\section*{Question: How do the permeation resistances of an oxide and a steel wall add?}

I have a vacuum chamber with a flat 316L wall, 2~mm thick. Chromium oxide, 50~nm thick, has been grown on the vacuum side. The wall is held at 500~K. Hydrogen at 1000~Pa stands against the outer face, and the hydrogen pressure inside is kept at 0.1~Pa.

I would like to treat the two layers as resistances in series. What stops me is the interface. If hydrogen dissolves differently in oxide and steel, its concentration jumps there, so concentration cannot play the part of a voltage. Which quantity can? By what factor does the oxide reduce the permeation, and would the factor change if the oxide were on the outer face instead?

\section*{Answer}

The quantity that plays the part of the voltage is the square root of a hydrogen pressure, defined at every depth in the wall. It is continuous across the interface even though the concentration is not. The resistance of a layer is then its thickness divided by its permeability, and the reduction factor is the same for both positions of the oxide. The hydrogen content of the steel does depend on the position. Here is the derivation.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wall is a stack of flat, laterally uniform layers $i=1,\dots,N$ without cracks or pinholes. Layer $i$ has thickness $L_i$. The coordinate $x$ runs from the face at hydrogen pressure $p_1$ to the face at pressure $p_2$, with $p_1>p_2$.
\item The temperature $T$ is uniform and the state is steady. No hydrogen is created or lost inside the wall.
\item Hydrogen is dissolved as neutral atoms, dilute enough to form an ideal solution. Its concentration $c$ counts atoms per volume.
\item Within layer $i$ Fick's law holds, with a diffusion coefficient $D_i$ that does not depend on $c$.
\item The gas is ideal. Both outer faces are in equilibrium with the gas next to them, and neighbouring layers are in equilibrium with each other at their interface.
\end{enumerate}

The flux $J$ counts hydrogen \emph{atoms} per area and time and is positive towards increasing $x$. The flux of H$_2$ molecules that leaves the wall is $J/2$. A capital $P$ denotes a permeability, a small $p$ a pressure.

\subsection*{Step 1: Sieverts' law from the surface equilibrium}

The chemical potential of a hydrogen molecule in the gas is
\begin{equation}
\mu_{\mathrm{g}}=\mu_{\mathrm{g}}^\circ+k_{\mathrm B}T\ln\frac{p}{p^\circ},
\label{gas}
\end{equation}
where $p^\circ$ is a reference pressure. For a dissolved atom in layer $i$ it is
\begin{equation}
\mu_i=\mu_i^\circ+k_{\mathrm B}T\ln\frac{c}{c^\circ},
\label{solid}
\end{equation}
with one reference concentration $c^\circ$ for all layers. The difference between the materials sits in $\mu_i^\circ$.

One molecule supplies two dissolved atoms, so equilibrium requires $\mu_{\mathrm g}=2\mu_i$. Insert (\ref{gas}) and (\ref{solid}), divide by $2k_{\mathrm B}T$ and solve for the concentration:
\begin{equation}
c=K_i\sqrt{\frac{p}{p^\circ}},\qquad
K_i=c^\circ\exp\!\left(\frac{\mu_{\mathrm g}^\circ/2-\mu_i^\circ}{k_{\mathrm B}T}\right).
\label{sieverts}
\end{equation}
This is Sieverts' law. The constant $K_i$ is the concentration in layer $i$ when it is in equilibrium with gas at $p^\circ$. With the Sieverts constant $S_i=K_i/\sqrt{p^\circ}$ the law reads $c=S_i\sqrt p$. The square root comes from the splitting of the molecule into two atoms.

\subsection*{Step 2: the variable that is continuous}

Inside the wall there is no gas, but we can still define at each depth
\begin{equation}
u(x)=\frac{c(x)}{S_i}\qquad\text{for } x \text{ in layer } i.
\label{u}
\end{equation}
By (\ref{sieverts}), $u^2$ is the pressure of the hydrogen gas that would be in equilibrium with the material at that depth. At the two outer faces this gas is really present, so
\begin{equation}
u=\sqrt{p_1}\ \text{ at the first face},\qquad u=\sqrt{p_2}\ \text{ at the last face}.
\label{bc}
\end{equation}

Now express the chemical potential of a dissolved atom through $u$. The definition of $K_i$ gives
$\mu_i^\circ=\mu_{\mathrm g}^\circ/2-k_{\mathrm B}T\ln(K_i/c^\circ)$. Put this into (\ref{solid}) and use $c=S_iu=K_iu/\sqrt{p^\circ}$:
\begin{equation}
\mu_i=\frac{\mu_{\mathrm g}^\circ}{2}+k_{\mathrm B}T\ln\frac{u}{\sqrt{p^\circ}}.
\label{mu}
\end{equation}
The material constants have dropped out. Equilibrium at an interface means equal chemical potentials on its two sides, and by (\ref{mu}) this means equal $u$. Hence $u$ is continuous through the whole stack. The concentrations on the two sides of the interface between layers $i$ and $i+1$ are $S_iu$ and $S_{i+1}u$. Their ratio is $S_{i+1}/S_i$, which is the jump you were worried about.

\subsection*{Step 3: Ohm's law for one layer}

Within layer $i$ the constant $S_i$ can be taken out of the derivative in Fick's law:
\begin{equation}
J=-D_i\frac{dc}{dx}=-D_iS_i\frac{du}{dx}=-P_i\frac{du}{dx},\qquad P_i=D_iS_i.
\label{fick}
\end{equation}
The product $P_i$ is the permeability of the layer's material.

Conservation of atoms reads $\partial c/\partial t=-\partial J/\partial x$. In the steady state the left side vanishes, so $J$ is uniform within each layer. An interface stores no growing amount of hydrogen in the steady state either, so the flux that enters it also leaves it. One value of $J$ therefore applies to the whole stack.

Let $u_{i-1}$ and $u_i$ be the values of $u$ at the two boundaries of layer $i$. Since $J$ and $P_i$ are constant there, (\ref{fick}) integrates to
\begin{equation}
u_{i-1}-u_i=J\,\frac{L_i}{P_i}.
\label{ohm}
\end{equation}
This has the form of Ohm's law: a drop in $u$ equals a flux times a resistance $L_i/P_i$.

\subsection*{Step 4: the series law}

Add (\ref{ohm}) over all layers. Because $u$ is continuous, the value at the end of one layer is the value at the start of the next, and all interface values cancel:
\begin{equation}
\sum_{i=1}^{N}(u_{i-1}-u_i)=u_0-u_N=J\sum_{i=1}^{N}\frac{L_i}{P_i}.
\end{equation}
The boundary values (\ref{bc}) give $u_0=\sqrt{p_1}$ and $u_N=\sqrt{p_2}$, and so
\begin{equation}
\boxed{\,J=\frac{\sqrt{p_1}-\sqrt{p_2}}{\displaystyle\sum_{i=1}^{N}L_i/P_i}\,}
\label{series}
\end{equation}

\subsection*{Step 5: the reduction factor of a coating}

Take a substrate s and a coating c. The bare substrate, with the same thickness $L_{\mathrm s}$ and the same two pressures, passes
\begin{equation}
J_0=\frac{P_{\mathrm s}}{L_{\mathrm s}}\left(\sqrt{p_1}-\sqrt{p_2}\right).
\label{bare}
\end{equation}
For the coated wall the sum in (\ref{series}) has two terms. The pressures cancel in the ratio:
\begin{equation}
\boxed{\,f=\frac{J_0}{J}=\frac{P_{\mathrm s}}{L_{\mathrm s}}\left(\frac{L_{\mathrm s}}{P_{\mathrm s}}+\frac{L_{\mathrm c}}{P_{\mathrm c}}\right)=1+\frac{L_{\mathrm c}P_{\mathrm s}}{L_{\mathrm s}P_{\mathrm c}}\,}
\label{factor}
\end{equation}

Here $L_{\mathrm s}$ is the thickness of steel under the oxide. If growing the oxide has consumed some steel and you want to compare with the original wall of thickness $L_0$, replace $L_{\mathrm s}$ by $L_0$ in (\ref{bare}). The ratio of the original flux to the present one is then $fL_{\mathrm s}/L_0$.

\subsection*{Why diffusion coefficients alone do not suffice}

Write $P_i=D_iS_i$ in the factor:
\begin{equation}
f=1+\frac{L_{\mathrm c}D_{\mathrm s}}{L_{\mathrm s}D_{\mathrm c}}\,\frac{S_{\mathrm s}}{S_{\mathrm c}}.
\label{solub}
\end{equation}
If you assumed a continuous concentration, you would lose the last fraction. An oxide that dissolves less hydrogen than the steel is a better barrier than its diffusion coefficient suggests, because a given drop in $u$ produces a smaller concentration gradient in it.

\subsection*{Inside or outside?}

The sum in (\ref{series}) does not depend on the order of its terms, so $J$ and $f$ are the same for an oxide on either face. The interface value of $u$ is different. The drop across the steel is $JL_{\mathrm s}/P_{\mathrm s}$, and (\ref{bare}) with $J=J_0/f$ turns this into $(\sqrt{p_1}-\sqrt{p_2})/f$. Starting from the face where the steel touches the gas, we get
\begin{align}
u_{\mathrm{in}}&=\sqrt{p_1}-\frac{\sqrt{p_1}-\sqrt{p_2}}{f}
&&\text{(oxide on the vacuum side)},\label{uin}\\
u_{\mathrm{out}}&=\sqrt{p_2}+\frac{\sqrt{p_1}-\sqrt{p_2}}{f}
&&\text{(oxide on the outer side)}.\label{uout}
\end{align}
By (\ref{fick}), $u$ is linear in $x$ within the steel, so its mean is the average of its two end values. The number of hydrogen atoms in the steel per wall area is therefore
\begin{equation}
n_{\mathrm{in}}=S_{\mathrm s}L_{\mathrm s}\,\frac{\sqrt{p_1}+u_{\mathrm{in}}}{2},\qquad
n_{\mathrm{out}}=S_{\mathrm s}L_{\mathrm s}\,\frac{u_{\mathrm{out}}+\sqrt{p_2}}{2}.
\label{content}
\end{equation}
For $f>1$, (\ref{uin}) and (\ref{uout}) show that an inner oxide raises the content of the steel above that of the bare wall, while an outer oxide lowers it.

\subsection*{Numbers for your wall}

To avoid units with a root of a pressure, I use $P_i\sqrt{p^\circ}=D_iK_i$ and divide each $\sqrt p$ by $\sqrt{p^\circ}$. The series law becomes
\begin{equation}
J=\frac{\sqrt{p_1/p^\circ}-\sqrt{p_2/p^\circ}}{L_{\mathrm s}/(D_{\mathrm s}K_{\mathrm s})+L_{\mathrm c}/(D_{\mathrm c}K_{\mathrm c})},
\label{numeric}
\end{equation}
with $p^\circ=$ 100000~Pa. The thicknesses, pressures and temperature are yours. The four material parameters are assumed for a model wall at 500~K:

\begin{itemize}
\item steel: assumed $D_{\mathrm s}=$ 2 × 10⁻¹²~m$^2$\,s$^{-1}$ and $K_{\mathrm s}=$ 10²⁵~m$^{-3}$;
\item oxide: assumed $D_{\mathrm c}=$ 10⁻¹⁷~m$^2$\,s$^{-1}$ and $K_{\mathrm c}=$ 10²⁴~m$^{-3}$.
\end{itemize}

The results below are thus those of the model, not measured properties of 316L or chromium oxide.

\textbf{Resistances.} The products $D_iK_i$ are 2.00 × 10¹³~m$^{-1}$\,s$^{-1}$ for the steel and 1.00 × 10⁷~m$^{-1}$\,s$^{-1}$ for the oxide. The two terms in the denominator of (\ref{numeric}) are 1.00 × 10⁻¹⁶~m$^2$\,s for the steel and 5.00 × 10⁻¹⁵~m$^2$\,s for the oxide. The thin layer has the larger resistance.

\textbf{Reduction factor.} Equation (\ref{factor}) gives $f=$ 51. Without the solubility ratio in (\ref{solub}) one would have found 6.

\textbf{Flux.} The bare wall passes 9.90 × 10¹⁴ atoms per m$^2$ and second, the coated wall 1.94 × 10¹³. As $J/2$ molecules leave per area and time, the ideal gas law gives a gas load per area of
\begin{equation}
q=\frac{J}{2}\,k_{\mathrm B}T,
\end{equation}
expressed as pressure times volume at the wall temperature. For the coated wall this is 6.70 × 10⁻⁸~Pa\,m$^3$\,s$^{-1}$ per m$^2$.

\textbf{Position of the oxide.} With the oxide on the vacuum side, as you have it, the steel at the interface is in equilibrium with a hydrogen pressure $u_{\mathrm{in}}^2=$ 962~Pa. With the oxide on the outer face the corresponding value would be $u_{\mathrm{out}}^2=$ 0.865~Pa. By (\ref{content}) the steel holds 1.98 × 10²¹ hydrogen atoms per m$^2$ of wall in the first case and 3.94 × 10¹⁹ in the second.

The oxide thickness $L_{\mathrm c}$ is varied in the plot of the steel's hydrogen content, with the steel kept at 2 mm, the pressures at 1000 Pa and 0.1 Pa, and the temperature and material parameters as above. Both curves start at the content of the bare wall, where $L_{\mathrm c}=0$. As the oxide thickens, the content rises and levels off if the oxide is on the vacuum side, but falls far below that of the bare wall if it is on the outer side.

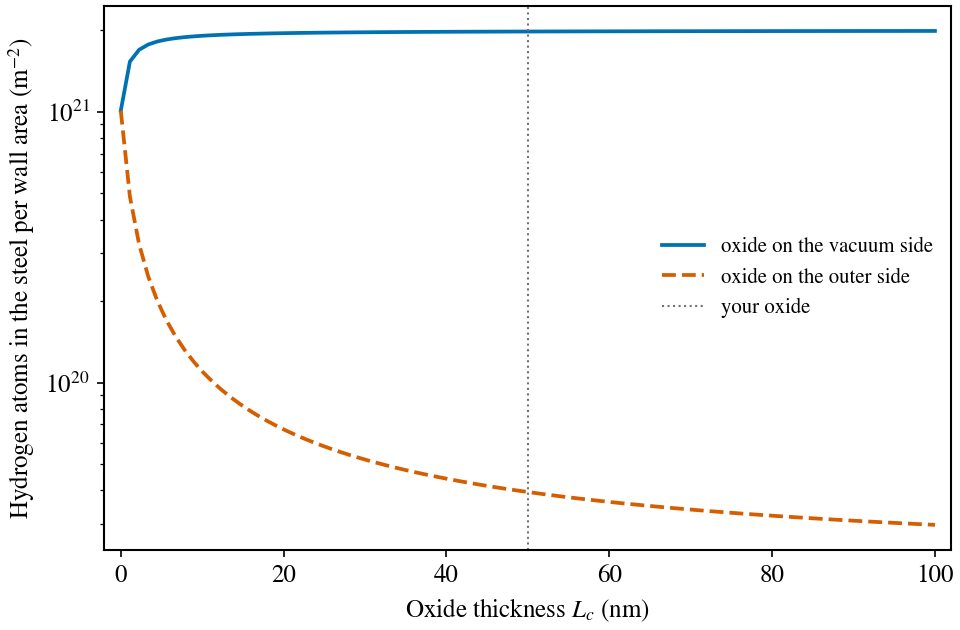

So in this model your oxide cuts the steady hydrogen permeation by a factor of 51. Moving it to the other face would leave that factor unchanged and lower the hydrogen content of the steel by a factor of 50.3.